# Drifting and driftless second sound: solution key

## Question

A phonon gas in a cubic crystal carries a small temperature wave along the cube axis $x$. The wave is called *drifting* if collisions conserve energy and crystal momentum, and *driftless* if they conserve energy and heat flux. In each case collisions relax every other feature of the distribution.

(a) Derive both wave speeds for general dispersion, and show by two different methods that the drifting speed cannot exceed the driftless one. State when they are equal.

(b) State what each method assumes.

(c) Evaluate both speeds for a model of NaF with one longitudinal and two transverse Debye branches at 15 K, and find the travel times over 8 mm.

## Conventions

The index $m$ labels a mode, that is, a wave vector $\mathbf q$ and a branch. Its angular frequency is $\omega_m>0$, its group velocity along $x$ is $v_m=\partial\omega_m/\partial q_x$, and $V$ is the crystal volume. With $n^0_m=1/(e^{\hbar\omega_m/k_BT}-1)$, the heat capacity of a mode per unit volume is

$$C_m=\frac{\hbar\omega_m}{V}\frac{\partial n^0_m}{\partial T}>0 .$$

Define $w_m=q_{x,m}/\omega_m$ and the four sums

$$C=\sum_m C_m,\quad A=\sum_m C_m v_m^2,\quad B=\sum_m C_m v_m w_m,\quad D=\sum_m C_m w_m^2 .$$

Since $\omega(-\mathbf q)=\omega(\mathbf q)$, both $v_m$ and $w_m$ change sign under $\mathbf q\to-\mathbf q$, while $C_m$ does not. Every sum of $C_m$ times an odd number of factors $v$ and $w$ therefore vanishes. This is called parity below.

The crystal is taken to have the mirror planes $y\to-y$ and $z\to-z$. A wave along $x$ that is even under these reflections has no $y$ or $z$ component of momentum or heat flux, so the $x$ components suffice. It is also taken that $A$ and $D$ are positive.

The result to be shown is

$$v_{\rm drift}^2=\frac{B^2}{CD},\qquad v_{\rm driftless}^2=\frac{A}{C},\qquad v_{\rm drift}\le v_{\rm driftless},$$

with equality if and only if $v_m=\lambda w_m$ with one constant $\lambda$ for all modes.

## (a) First derivation: balance equations

**Step 1: the drifting distribution.** Collisions that conserve energy and crystal momentum leave a Bose distribution with a drift velocity $u$ unchanged. Let the local temperature be $T+\theta$:

$$n_m=\frac{1}{\exp\!\left[\hbar(\omega_m-q_{x,m}u)/k_B(T+\theta)\right]-1}.$$

To first order in $\theta$ and $u$,

$$\delta n_m=\frac{\partial n^0_m}{\partial T}\,\theta-\frac{\partial n^0_m}{\partial\omega_m}\,q_{x,m}u .$$

Because $n^0_m$ depends on $\omega_m/T$ alone, $-\partial n^0_m/\partial\omega_m=(T/\omega_m)\,\partial n^0_m/\partial T$. Hence

$$\delta n_m=\frac{VC_m}{\hbar\omega_m}\left(\theta+Tu\,w_m\right).$$

**Step 2: balance of energy and momentum.** The Boltzmann equation is

$$\partial_t n_m+v_m\partial_x n_m=\left(\partial_t n_m\right)_{\rm coll}.$$

Multiply it by $\hbar\omega_m/V$ and sum. The collision term drops out by energy conservation. Parity removes the drift term from the energy density and the temperature term from the energy flux:

$$C\,\partial_t\theta+TB\,\partial_x u=0 .$$

Now multiply by $\hbar q_{x,m}/V$ and sum. The collision term drops out by momentum conservation. The momentum density is $TDu$ and its flux is $B\theta$, so

$$TD\,\partial_t u+B\,\partial_x\theta=0 .$$

**Step 3: the drifting speed.** Differentiate the energy equation with respect to $t$ and replace $\partial_t u$ by means of the momentum equation:

$$\partial_t^2\theta=\frac{B^2}{CD}\,\partial_x^2\theta .$$

This is a wave equation with $v_{\rm drift}^2=B^2/(CD)$.

**Step 4: the driftless speed.** Here the odd part of the distribution is proportional to the group velocity:

$$\delta n_m=\frac{VC_m}{\hbar\omega_m}\left(\theta+b\,v_m\right).$$

The heat flux is $J=\sum_m(\hbar\omega_m/V)v_m\delta n_m=Ab$. Energy conservation gives

$$C\,\partial_t\theta+\partial_xJ=0 .$$

Multiplying the Boltzmann equation by $\hbar\omega_m v_m/V$ and summing gives, with the flux conserved in collisions,

$$\partial_tJ+A\,\partial_x\theta=0 .$$

The term in $b$ has dropped out of the flux of $J$ by parity, since it contains $v_m^3$. Elimination of $J$ yields $\partial_t^2\theta=(A/C)\,\partial_x^2\theta$, so $v_{\rm driftless}^2=A/C$.

**Step 5: the inequality.** Split the group velocity into a multiple of $w_m$ and a remainder:

$$r_m=v_m-\frac{B}{D}\,w_m .$$

Squaring and summing with the weights $C_m$ gives

$$\sum_m C_m r_m^2=A-\frac{2B^2}{D}+\frac{B^2}{D}=A-\frac{B^2}{D}.$$

Division by $C$ turns this into

$$v_{\rm driftless}^2-v_{\rm drift}^2=\frac1C\sum_m C_m r_m^2\ \ge 0 .$$

This is the Cauchy–Schwarz inequality with its remainder written out. Since every $C_m$ is positive, the right side vanishes if and only if every $r_m$ vanishes, which means $v_m=\lambda w_m$ with $\lambda=B/D$. Conversely, if $v_m=\lambda w_m$ for all modes, then $B=\lambda D$, every $r_m$ is zero and the speeds agree.

## (a) Second derivation: solving the kinetic equation

This method does not prescribe the form of the distribution. It solves for the occupation of every mode and then lets the collision rate grow.

**Step 1: the kinetic equation.** Write the deviation as $\delta n_m=(VC_m/\hbar\omega_m)\,h_m$ with an unknown $h_m(x,t)$. Let $\varphi_m$ be an odd function of $\mathbf q$ whose weighted sum $\sum_m C_m\varphi_mh_m$ is conserved in collisions. The choice $\varphi=w$ conserves momentum and the choice $\varphi=v$ conserves heat flux. Let

$$F=\sum_m C_m\varphi_m^2>0,\qquad G=\sum_m C_m v_m\varphi_m .$$

Collisions with rate $\gamma$ drive $h_m$ towards the part fixed by the conserved quantities:

$$\partial_th_m+v_m\partial_xh_m=-\gamma\left(h_m-\alpha-\beta\varphi_m\right),$$

$$\alpha=\frac1C\sum_m C_mh_m,\qquad \beta=\frac1F\sum_m C_m\varphi_mh_m .$$

The weighted sums of the right side with $1$ and with $\varphi_m$ are zero, because $\sum_m C_m\varphi_m=0$ by parity. Both conservation laws are thus built in.

**Step 2: plane waves.** Let $h_m$, $\alpha$ and $\beta$ vary as $e^{i(kx-\Omega t)}$ with real $k\neq0$. The equation for each mode is then algebraic:

$$h_m=\frac{\alpha+\beta\varphi_m}{1+s_m},\qquad s_m=\frac{i(kv_m-\Omega)}{\gamma}.$$

**Step 3: self-consistency.** Insert this into the definitions of $\alpha$ and $\beta$. Using $1-1/(1+s_m)=s_m/(1+s_m)$, the two conditions become

$$\sum_m C_m(\alpha+\beta\varphi_m)\frac{s_m}{1+s_m}=0,\qquad \sum_m C_m\varphi_m(\alpha+\beta\varphi_m)\frac{s_m}{1+s_m}=0 .$$

Multiply both by $\gamma/i$ and let $\gamma\to\infty$ at fixed $k$, for solutions whose $\Omega$ stays bounded. Then $s_m\to0$ and $\gamma s_m/[i(1+s_m)]\to kv_m-\Omega$. Parity leaves

$$-\Omega C\,\alpha+kG\,\beta=0,\qquad kG\,\alpha-\Omega F\,\beta=0 .$$

A nonzero solution requires a vanishing determinant:

$$\Omega^2CF-k^2G^2=0,\qquad v_\varphi^2=\frac{\Omega^2}{k^2}=\frac{G^2}{CF}.$$

**Step 4: the two cases.** For $\varphi=w$ the sums are $G=B$ and $F=D$, so $v_{\rm drift}^2=B^2/(CD)$. For $\varphi=v$ they are $G=F=A$, so $v_{\rm driftless}^2=A/C$.

**Step 5: the inequality from pairs of modes.** Expand the square in the double sum

$$\frac12\sum_{m,n}C_mC_n\left(v_m\varphi_n-v_n\varphi_m\right)^2 .$$

The two squared terms contribute $AF/2$ each and the cross term contributes $-G^2$. The double sum therefore equals $AF-G^2$, and

$$v_{\rm driftless}^2-v_\varphi^2=\frac{AF-G^2}{CF}=\frac{1}{2CF}\sum_{m,n}C_mC_n\left(v_m\varphi_n-v_n\varphi_m\right)^2\ \ge0 .$$

With $\varphi=w$ this is the required inequality. Equality demands $v_mw_n=v_nw_m$ for every pair. Since $D>0$, some mode $n$ has $w_n\ne0$, and then $v_m=(v_n/w_n)\,w_m$ for all $m$. Conversely, proportionality makes every pair term zero.

The inequality holds for every admissible $\varphi$. Within this class of collision models, the driftless speed is the largest speed that a conserved odd quantity can produce.

## Reading the equality condition

For an isotropic branch $\omega(q)$, the condition $v_m=\lambda w_m$ becomes

$$\omega\,\frac{d\omega}{dq}=\lambda q,\qquad\text{so}\qquad \omega^2=\lambda q^2+\text{constant}.$$

An acoustic branch has $\omega\to0$ as $q\to0$, so its constant is zero and $\omega=\sqrt\lambda\,q$. For a set of isotropic acoustic branches, equality thus requires linear dispersion with the same sound speed in every branch.

## (b) What each route assumes

**Both routes** assume

- a linear response about a uniform equilibrium state;
- the parity and mirror symmetries stated under Conventions;
- conservation of energy and of one odd quantity, so that decay of that quantity by resistive collisions is left out.

**The first route** further assumes that the distribution has the two-parameter form at every place and time. For the drifting wave this is the displaced Bose distribution, and for the driftless wave it is the form with an odd part proportional to $v_m$. Beyond the conservation laws, it needs no formula for the collision term.

**The second route** further assumes a specific collision term, with one rate $\gamma$ for everything that is not conserved, and the limit $\gamma\to\infty$ at fixed $k$ and bounded $\Omega$. It does not assume the two-parameter form. That form follows from Step 2, because $h_m\to\alpha+\beta\varphi_m$ when $s_m\to0$.

The inequality itself uses less than either wave derivation: it needs positive weights $C_m$ and real $v_m$ and $w_m$. The two speeds compared belong to the same spectrum and temperature but to different conservation laws.

## (c) NaF with longitudinal and transverse Debye branches

**Step 1: reduce the sums.** In the model, branch $s$ has $\omega=c_sq$ for $q<q_D$, independent of direction. With $\mu=q_x/q$, each mode has $v_m=c_s\mu$ and $w_m=\mu/c_s$. The average of $\mu^2$ over directions is $1/3$. Let $f_L$ be the share of the longitudinal branch in the heat capacity $C$, and $f_T=1-f_L$ the share of the two transverse branches together. Then

$$\frac AC=\frac{f_Lc_L^2+f_Tc_T^2}{3},\qquad \frac BC=\frac13,\qquad \frac DC=\frac13\left(\frac{f_L}{c_L^2}+\frac{f_T}{c_T^2}\right).$$

The two speeds follow:

$$v_{\rm driftless}^2=\frac{f_Lc_L^2+f_Tc_T^2}{3},\qquad v_{\rm drift}^2=\frac{1}{3\left(f_L/c_L^2+f_T/c_T^2\right)} .$$

The driftless wave takes the arithmetic mean of $c_s^2$ and the drifting wave the harmonic mean, both weighted by heat capacity. Their difference is

$$v_{\rm driftless}^2-v_{\rm drift}^2=\frac{f_Lf_T\left(c_L/c_T-c_T/c_L\right)^2}{3\left(f_L/c_L^2+f_T/c_T^2\right)},$$

which is positive whenever $c_L\ne c_T$. For $c_L=c_T=c$ both speeds reduce to $c/\sqrt3$.

**Step 2: heat-capacity shares.** With $x=\hbar c_sq/k_BT$, the heat capacity per unit volume of one branch is

$$C_s=\frac{k_B}{2\pi^2}\left(\frac{k_BT}{\hbar c_s}\right)^3\int_0^{X_s}\frac{x^4e^x}{(e^x-1)^2}\,dx,\qquad X_s=\frac{\hbar c_sq_D}{k_BT}.$$

In the low-temperature limit $X_s\to\infty$ the integral is $4\pi^4/15$ for each branch, so $C_s\propto c_s^{-3}$ and

$$f_L=\frac{c_L^{-3}}{c_L^{-3}+2c_T^{-3}} .$$

Insertion into Step 1 gives

$$v_{\rm drift}^2=\frac13\,\frac{c_L^{-3}+2c_T^{-3}}{c_L^{-5}+2c_T^{-5}},\qquad v_{\rm driftless}^2=\frac13\,\frac{c_L^{-1}+2c_T^{-1}}{c_L^{-3}+2c_T^{-3}} .$$

**Step 3: sound speeds.** The compiled lattice constant is 4.63 Å (300 K, Wikipedia). The compiled elastic constants are $C_{11}=$ 96.3 GPa and $C_{44}=$ 27.94 GPa (300 K, X. Wang et al. 2016). The atomic masses are 22.990 amu for Na and 18.998 amu for F. The cubic rock-salt cell holds four formula units, so the density is

$$\rho=\frac{4(m_{\rm Na}+m_{\rm F})}{a^3},$$

which gives 2810 kg/m³.

The model assumes that the sound speeds along a cube axis hold in all directions, and that the 300 K values apply at 15 K:

$$c_L=\sqrt{C_{11}/\rho},\qquad c_T=\sqrt{C_{44}/\rho}.$$

These are 5854 m/s and 3153 m/s.

**Step 4: check of the low-temperature limit.** Each branch holds one mode per primitive cell, and there are $4/a^3$ such cells per unit volume. Hence $q_D=(24\pi^2)^{1/3}/a$. The upper limits are $X_L=$ 39.8 and $X_T=$ 21.5. Evaluating the integrals with these finite limits changes each second-sound speed by a relative amount below 0.0001, so the formulas of Step 2 serve here.

**Step 5: results for the model.** The longitudinal branch holds a share $f_L=$ 0.0725 of the heat capacity.

| Wave | Speed (m/s) | Time over the path (ns) |
|---|---|---|
| Drifting | 1869 | 4280 |
| Driftless | 1975 | 4050 |

The ratio $v_{\rm drift}/v_{\rm driftless}$ is 0.946. The drifting wave arrives later by 230 ns. The inequality is strict in this model because its longitudinal and transverse sound speeds differ.

The sound-speed ratio $c_L/c_T$ runs from 1 to 3 in the figure, which shows both second-sound speeds in units of $c_T$, from the low-temperature formulas of Step 2. The curves meet at $c_L=c_T$, and the driftless speed is the larger one at every other ratio shown. The vertical line marks the NaF model, with $c_L/c_T=$ 1.86.

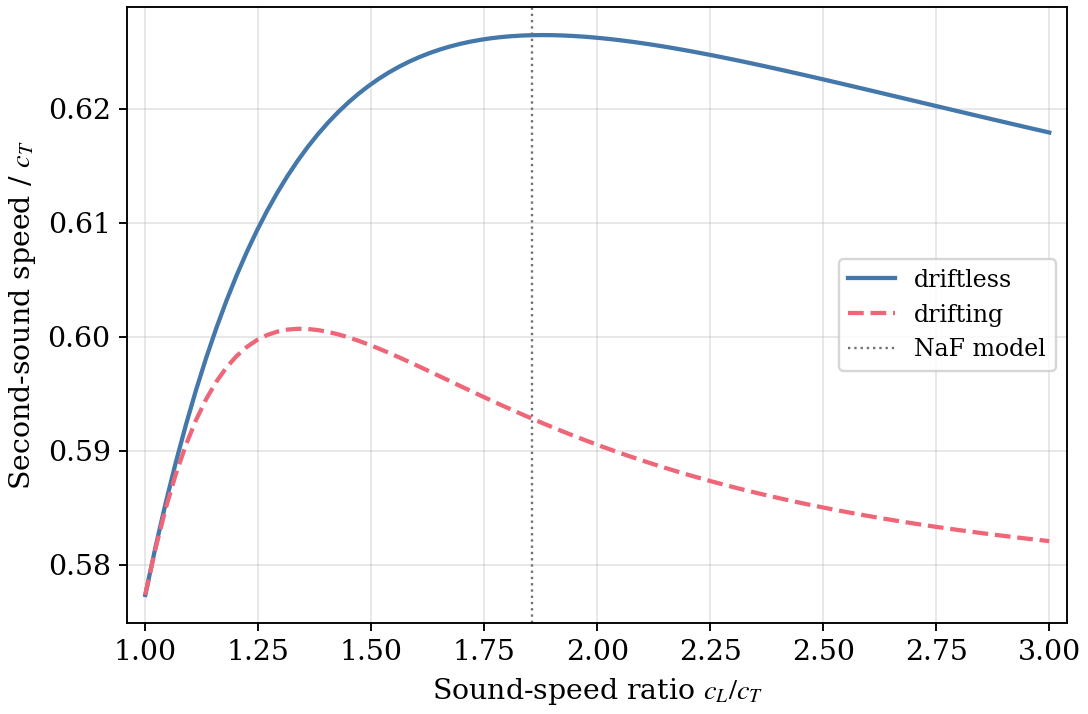

